Helical hinge modes in a stack of quantum spin Hall layers

Model

Noninteracting electrons occupy square-lattice layers (lattice constant a) at heights z = jd. Each site has spin σ and two orbitals τz = ±1; σ, τ and later ρ are Pauli matrices. Wave numbers kx, ky are in units of 1/a, and kz is in units of 1/(2d). The Fermi level is E = 0. One layer has

h = ε[sin kx σzτx + sin ky τy + (cos kx + cos ky − 1)τz].

Neighbouring layers are coupled by the block

H(j, j+1) = −iσx[tτx + (−1)^j δ],  0 < δ < t < ε/2,

and its adjoint, so a cell holds two layers. The symmetries are time reversal T = iσyK (K is complex conjugation) and inversion, r → −r combined with τz.

Since h² = ε²[1 + 2(1 − cos kx)(1 − cos ky)], a layer has |E| ≥ ε. At fixed τx the coupling consists of two sets of disjoint bonds, of strengths t + δ and t − δ, so its norm is at most 2t. By Weyl's inequality the bulk and the top and bottom faces have |E| ≥ ε − 2t > 0.

Double band inversion

Switching off the coupling keeps the gap open, so parities can be read at t = δ = 0. At (kx, ky) = (0,0), (π,0), (0,π), (π,π), h equals ετz times 1, −1, −1, −3. The occupied Kramers pair has odd parity at the first point and even parity at the others. By the Fu–Kane criterion each layer is a quantum spin Hall insulator.

Inversion about layer 0 sends layer 1 into the neighbouring cell, which reverses its parity at kz = π. The numbers n₋ of odd-parity occupied pairs at the four points are

kz = 0:  2, 0, 0, 0
kz = π:  1, 1, 1, 1

Uninverted layers, even at all four points, give zeros in the first row and the same second row. The difference is a double band inversion at k = 0. With n₊ = 2 − n₋ and a sum over all eight points,

z₄ = ½ Σ(n₊ − n₋) mod 4 = ½(10 − 6) = 2.

The weak indices νx, νy, νz, the sums of n₋ mod 2 on the planes kx, ky, kz = π, vanish.

Side faces

Cut a ribbon, infinite along x, with rows n along y. With Π± = (1 ± τx)/2,

(hψ)(n) = ε sin kx σzτx ψ(n) + ετz[(cos kx − 1)ψ(n) + Π₋ψ(n+1) + Π₊ψ(n−1)].

Treat each side face as a half-space, labelled η = ±1 for outward normal ±y. The square bracket vanishes for a state with τx = η whose amplitude gains a factor 1 − cos kx with each row inward. It is normalizable for |kx| < π/2.

The coupling commutes with τx, so these states form an invariant subspace. Their layer amplitudes obey

(Hφ)(j) = η{ε sin kx σz φ(j) − iσx[w(j)φ(j+1) − w(j−1)φ(j−1)]},  (1)

with w(j) = t + η(−1)^j δ. For an infinite stack put φ(j) ∝ exp(ikz j/2), with ρz = +1 on even and −1 on odd layers:

H = η[ε sin kx σz + 2t sin(kz/2) σxρx + m cos(kz/2) σxρy],  (2)

m = w(even) − w(odd) = 2ηδ.

A spin rotation by σy on one face removes the prefactor η. The three matrices anticommute, so the face bands (2) have a gap 2|m| = 4δ. At m = 0 there are two Dirac cones, ρx = ±1, with ħvx = εa and ħvz = 2td.

Four Pauli products anticommute with both kinetic terms: σy, σyρx, σxρz and σxρy. The first three are T-odd. This leaves one T-even mass, m, with opposite signs on opposite faces.

Three layers

The smallest stack centred on layer 0 with distinct top and bottom has j = −1, 0, 1. Equation (1) is then a 6 × 6 matrix. For either spin its hopping term annihilates

φ ∝ (t + ηδ, 0, t − ηδ),

which gives one helical pair, E = ±ε sin kx. The other levels are E = ±√[ε² sin²kx + 2(t² + δ²)], each twice. The pair has weight

p = (t + δ)²/[2(t² + δ²)]

in the bottom layer for η = +1 and in the top layer for η = −1. As δ → t, p → 1: the pairs occupy two hinges related by inversion.

For j = −J, …, J with J odd, the pair keeps its dispersion and vanishes on even layers. On odd layers (1) gives φ(j+2)/φ(j) = (t − ηδ)/(t + ηδ). The amplitude decays along z from the same hinges over the length

ξ = d/artanh(δ/t).

Comparison with the general statement

Take an insulator with T, inversion, z₄ = 2 and zero weak indices, bounded by an inversion-symmetric surface of spherical topology. Its two surface cones have a T-even mass with m(−r) = −m(r). The zeros of m, taken to be simple, include a closed line that inversion maps onto itself.

Across a sharp wall m = |m| sgn z, equation (2), linearized at kx = 0, gives the zero-mode condition ħvz ∂φ/∂z = mρzφ. The normalizable solution has ρz = −1 and either spin. It is the Jackiw–Rebbi helical pair,

φ ∝ exp(−|z|/ξ₀),  ξ₀ = ħvz/|m| = td/δ.

In the ribbon, the bottom cuts an even bond and acts as m < 0; the top cuts an odd bond and acts as m > 0. Around the cross-section (side η = +1, top, side η = −1, bottom) the signs are +, +, −, −. They change at the two hinges found above. The widths obey ξ/ξ₀ = 1 − δ²/(3t²) + …, and agree as δ/t → 0.

Layer construction: the decoupled stack has a quantum spin Hall layer on both inversion planes of the cell, z = 0 and z = d. Even layers contribute (z₄, νz) = (2, 1) and odd layers (0, 1), in total (2, 0). If translation symmetry is dropped, layers j and −j can be moved out to the surface in pairs. One two-dimensional topological insulator remains, on the plane z = 0.

For a hexagonal prism with gapped sides and an added threefold axis, the rotation multiplies m by a sign whose cube is 1, hence by +1. Inversion reverses m, so the six side faces alternate in sign, and each edge between them carries a helical pair.

Numbers

Assume the model parameters ε = 200 meV, t = 40 meV, a = 0.5 nm, d = 1 nm and the three values of δ below. Then vx = 1.52 × 10⁵ m/s, and the bulk has |E| ≥ 120 meV.

δ (meV) | gap of (2) (meV) | p, three layers | ξ (nm) | ξ₀ (nm)
4 | 16 | 0.599 | 9.97 | 10
20 | 80 | 0.900 | 1.82 | 2
36 | 144 | 0.997 | 0.679 | 1.11

The lattice mode is narrower than the Jackiw–Rebbi mode in each row, and in the first row the widths agree within one percent.

The two widths run together while the mode spans many layers and separate as it shrinks towards the layer spacing, as the plot of ξ and ξ₀ against δ shows for t = 40 meV and d = 1 nm. As δ → t, the Jackiw–Rebbi width ξ₀ only reaches d, whereas the lattice width ξ falls to zero and the pair is confined to a single layer.

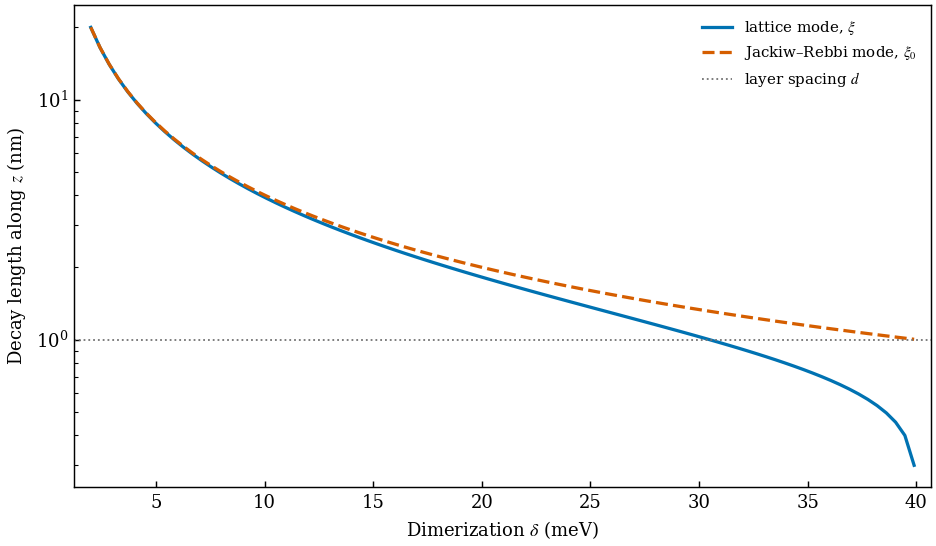

